# Dissociation pressures and the stability of an intermediate line phase

**Claim.** Let $MX_a$, $MX_b$ and $MX_c$ be line phases with $0\le a<b<c$, and let $p_{ji}$ be the $X_2$ pressure at which $MX_j$ and $MX_i$ coexist. I want to show two things:

$$(c-a)\ln\frac{p_{ca}}{p^\circ}=(c-b)\ln\frac{p_{cb}}{p^\circ}+(b-a)\ln\frac{p_{ba}}{p^\circ},$$

and that $MX_b$ is stable against disproportionation into $MX_a$ and $MX_c$ if and only if $p_{cb}>p_{ba}$.

## Premises and conventions

1. Each solid has a fixed composition $x_i\in\{a,b,c\}$, counted as moles of $X$ per mole of $M$. Its Gibbs energy per mole of $M$ is $g_i$.
2. $M$ stays in the solids. The gas exchanges $X_2$ with them and nothing else.
3. The temperature $T$ and the total pressure $P$ are fixed. An inert carrier gas makes up the difference between $P$ and the partial pressure $p$ of $X_2$. Each $g_i(T,P)$ is then a constant while $p$ varies.
4. The gas is ideal.
5. Surface, interface and strain energies are left out of $g_i$.

For an ideal gas at fixed $T$, $d\mu_{X_2}=RT\,dp/p$. I integrate from the standard pressure $p^\circ$ to $p$ and assign half of the result to each mole of $X$:

$$\mu\equiv\tfrac12\mu_{X_2}=\tfrac12\left[\mu^\circ(T)+RT\ln\frac{p}{p^\circ}\right].\tag{1}$$

Since $\mu$ increases strictly with $p$, any ordering of values of $\mu$ is also the ordering of the corresponding pressures.

## Step 1: the coexistence pressure of a pair

Take two of the phases with $x_j>x_i$. Loss of $X$ from the richer one reads

$$MX_j\rightarrow MX_i+\frac{x_j-x_i}{2}\,X_2 .$$

The gas term contributes $\frac{x_j-x_i}{2}\mu_{X_2}=(x_j-x_i)\mu$, so

$$\Delta G_{ji}=g_i-g_j+(x_j-x_i)\mu .$$

This vanishes at

$$\mu_{ji}=\frac{g_j-g_i}{x_j-x_i}.\tag{2}$$

I use (2) to eliminate $g_i-g_j$, and then (1), in which $\mu^\circ$ cancels from the difference $\mu-\mu_{ji}$:

$$\Delta G_{ji}=(x_j-x_i)(\mu-\mu_{ji})=\frac{x_j-x_i}{2}\,RT\ln\frac{p}{p_{ji}}.\tag{3}$$

For $p<p_{ji}$ the reaction runs towards the poorer solid; for $p>p_{ji}$ it runs back. Multiplying the whole reaction by a positive number multiplies $\Delta G_{ji}$ by that number and leaves its zero in place. The pressure $p_{ji}$ therefore belongs to the pair of phases, whatever the scaling of the equation.

Equation (2) needs the two Gibbs energies of the pair and no statement about the third phase. So $p_{ca}$ is defined even when $MX_b$ would form between the other two. In that case it describes a metastable equilibrium.

## Step 2: the relation between the three pressures

I insert $g_b$ between the outer two energies:

$$g_c-g_a=(g_c-g_b)+(g_b-g_a).$$

By (2), each difference is a composition step times a coexistence potential:

$$(c-a)\mu_{ca}=(c-b)\mu_{cb}+(b-a)\mu_{ba}.\tag{4}$$

Now I substitute (1) for each potential. The terms in $\mu^\circ$ carry the factor $(c-a)$ on the left and $(c-b)+(b-a)=c-a$ on the right, so they cancel. Division by $RT/2$ leaves

$$\boxed{(c-a)\ln\frac{p_{ca}}{p^\circ}=(c-b)\ln\frac{p_{cb}}{p^\circ}+(b-a)\ln\frac{p_{ba}}{p^\circ}}\tag{5}$$

The same sum of coefficients removes $\ln p^\circ$. I may therefore write (5) with bare numerical values of the pressures, provided all three are in the same unit.

After division by $c-a$, the right-hand side is a weighted mean with positive weights that add up to 1. Hence $p_{ca}$ lies strictly between $p_{cb}$ and $p_{ba}$ when these differ, and equals both when they coincide.

## Step 3: disproportionation

Let one mole of $MX_b$ split into $y$ moles of $MX_a$ and $1-y$ moles of $MX_c$. This conserves $M$. Conservation of $X$ without any gas requires $ya+(1-y)c=b$, so

$$y=\frac{c-b}{c-a},\qquad 1-y=\frac{b-a}{c-a}.$$

Both fractions are positive because $a<b<c$. The Gibbs energy of the reaction per mole of $M$ is

$$\Delta G_{\rm d}=y\,g_a+(1-y)\,g_c-g_b=y(g_a-g_b)+(1-y)(g_c-g_b).$$

From (2), $g_a-g_b=-(b-a)\mu_{ba}$ and $g_c-g_b=(c-b)\mu_{cb}$. Inserting these and the two fractions gives

$$\Delta G_{\rm d}=\frac{(c-b)(b-a)}{c-a}\,(\mu_{cb}-\mu_{ba}),$$

and with (1)

$$\boxed{\Delta G_{\rm d}=\frac{(c-b)(b-a)}{2(c-a)}\,RT\ln\frac{p_{cb}}{p_{ba}}}\tag{6}$$

The prefactor is positive, so the logarithm sets the sign:

- $p_{cb}>p_{ba}$ gives $\Delta G_{\rm d}>0$, and $MX_b$ is stable against the split.
- $p_{cb}=p_{ba}$ gives $\Delta G_{\rm d}=0$, and all three solids coexist at that one pressure.
- $p_{cb}<p_{ba}$ gives $\Delta G_{\rm d}<0$, and the split lowers the Gibbs energy.

The condition $p_{cb}>p_{ba}$ is thus both necessary and sufficient.

There is a geometric reading. In a plot of $g$ against $x$, (2) is the slope of the chord between two phases, and $y\,g_a+(1-y)\,g_c$ is the height at $x=b$ of the chord from $a$ to $c$. So $\Delta G_{\rm d}$ is the depth of $g_b$ below that chord, and stability means that the slope increases on passing through $b$.

## Step 4: what the gas selects

Under a gas of fixed $\mu$, the solid exchanges $X$, and the quantity to minimise per mole of $M$ is $\omega_i=g_i-x_i\mu$. Measured from $MX_b$, and using (2),

$$\omega_a-\omega_b=(b-a)(\mu-\mu_{ba}),\qquad \omega_c-\omega_b=(c-b)(\mu_{cb}-\mu).\tag{7}$$

Both differences are positive exactly when $\mu_{ba}<\mu<\mu_{cb}$, that is, when

$$p_{ba}<p<p_{cb}.$$

This window exists if and only if $p_{cb}>p_{ba}$, which is the criterion of Step 3 again. As $p$ is lowered through the window from above, the equilibrium solid changes from $MX_c$ to $MX_b$ at $p_{cb}$ and from $MX_b$ to $MX_a$ at $p_{ba}$.

Suppose instead that $p_{cb}<p_{ba}$. For $p<p_{ba}$ the first difference in (7) is negative, so $MX_a$ beats $MX_b$. For $p\ge p_{ba}$ we have $p>p_{cb}$, the second difference is negative, and $MX_c$ beats $MX_b$. No pressure selects $MX_b$, and $MX_c$ passes directly to $MX_a$ at $p_{ca}$.

I can also find the pressure at which a stable $MX_b$ has its largest margin over the better of its two competitors. In (7) the first difference rises with $\mu$ and the second falls, so the smaller of the two is largest where they are equal. Equality means $\omega_a=\omega_c$, hence $\mu=\mu_{ca}$. From (4),

$$\mu_{ca}-\mu_{ba}=\frac{c-b}{c-a}(\mu_{cb}-\mu_{ba}),$$

and the margin there is $(b-a)(\mu_{ca}-\mu_{ba})=\Delta G_{\rm d}$. The metastable pressure $p_{ca}$ thus marks the point of greatest margin, and the disproportionation energy is its size.

## Step 5: from reaction enthalpies to pressures

For numbers I write each decomposition per mole of $X_2$, which multiplies the reaction of Step 1 by $2/(x_j-x_i)$. With the gas at $p^\circ$, its Gibbs energy is

$$\Delta G^\circ_{ji}=\mu^\circ-2\mu_{ji}=\Delta H_{ji}-T\Delta S_{ji}.$$

Solving (1) for the pressure at $\mu=\mu_{ji}$ gives

$$p_{ji}=p^\circ\exp\left(-\frac{\Delta G^\circ_{ji}}{RT}\right).\tag{8}$$

## Numerical illustration: the compositions MnO, Mn₃O₄ and Mn₂O₃

I consider a model memory oxide of a metal $M$ whose three phases have the compositions of MnO, Mn₃O₄ and Mn₂O₃. Per metal atom,

$$a=1,\qquad b=\tfrac43,\qquad c=\tfrac32,$$

so $c-b=\tfrac16$, $b-a=\tfrac13$ and $c-a=\tfrac12$. The two successive reductions, per mole of O₂, are

$$6\,M_2O_3\rightarrow4\,M_3O_4+O_2,\qquad 2\,M_3O_4\rightarrow6\,MO+O_2 .$$

The anneal is at 1000 K with $P=p^\circ=$ 10⁵ Pa. The reaction data are assumed parameters of the model, so the results are the model's and not those of the manganese oxides:

| Reaction, per mole of O₂ | Assumed $\Delta H$ (kJ/mol) | Assumed $\Delta S$ (J/(mol K)) |
|---|---|---|
| $M_2O_3\rightarrow M_3O_4$ | 200 | 170 |
| $M_3O_4\rightarrow MO$ | 450 | 230 |

Equation (8) gives

- $p_{cb}=$ 2710 Pa for $M_2O_3/M_3O_4$,
- $p_{ba}=$ 3.23 × 10⁻⁷ Pa for $M_3O_4/MO$.

The order is $p_{cb}>p_{ba}$, so $M_3O_4$ is stable against disproportionation. For these compositions (5) becomes

$$p_{ca}=\left(p_{cb}\,p_{ba}^{2}\right)^{1/3},$$

which gives $p_{ca}=$ 6.56 × 10⁻⁴ Pa for the metastable pair $M_2O_3/MO$. It lies between the other two pressures, as Step 2 requires.

The prefactor in (6) is $\tfrac1{18}$ per mole of $M$. One mole of $M_3O_4$ holds three moles of $M$, so for $M_3O_4\rightarrow MO+M_2O_3$

$$3\,\Delta G_{\rm d}=\frac{RT}{6}\ln\frac{p_{cb}}{p_{ba}},$$

which is 31.7 kJ per mole of $M_3O_4$.

Finally, I set the oxygen partial pressure to 1 Pa, which lies inside the window. By (7), $MO$ is then above $M_3O_4$ by 20.7 kJ per mole of $M$, and $M_2O_3$ is above it by 5.48 kJ per mole of $M$. This pressure also exceeds $p_{ca}$, so a comparison of $MO$ and $M_2O_3$ alone would select $M_2O_3$. With the intermediate phase included, the equilibrium film is $M_3O_4$.

$MO$ and $M_2O_3$ are compared with $M_3O_4$ in the plot, which shows $\omega_i-\omega_b$ from (7) against the oxygen partial pressure at 1000 K, with the reaction data of the table held fixed. Both competitors lie above the zero line of $M_3O_4$ only between $p_{ba}$ and $p_{cb}$. Their lines cross at $p_{ca}$, where the margin of $M_3O_4$ is largest, at 10.6 kJ per mole of $M$.

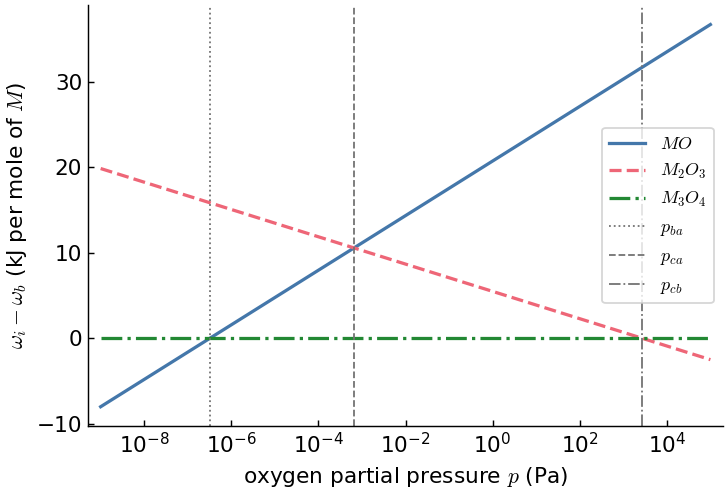

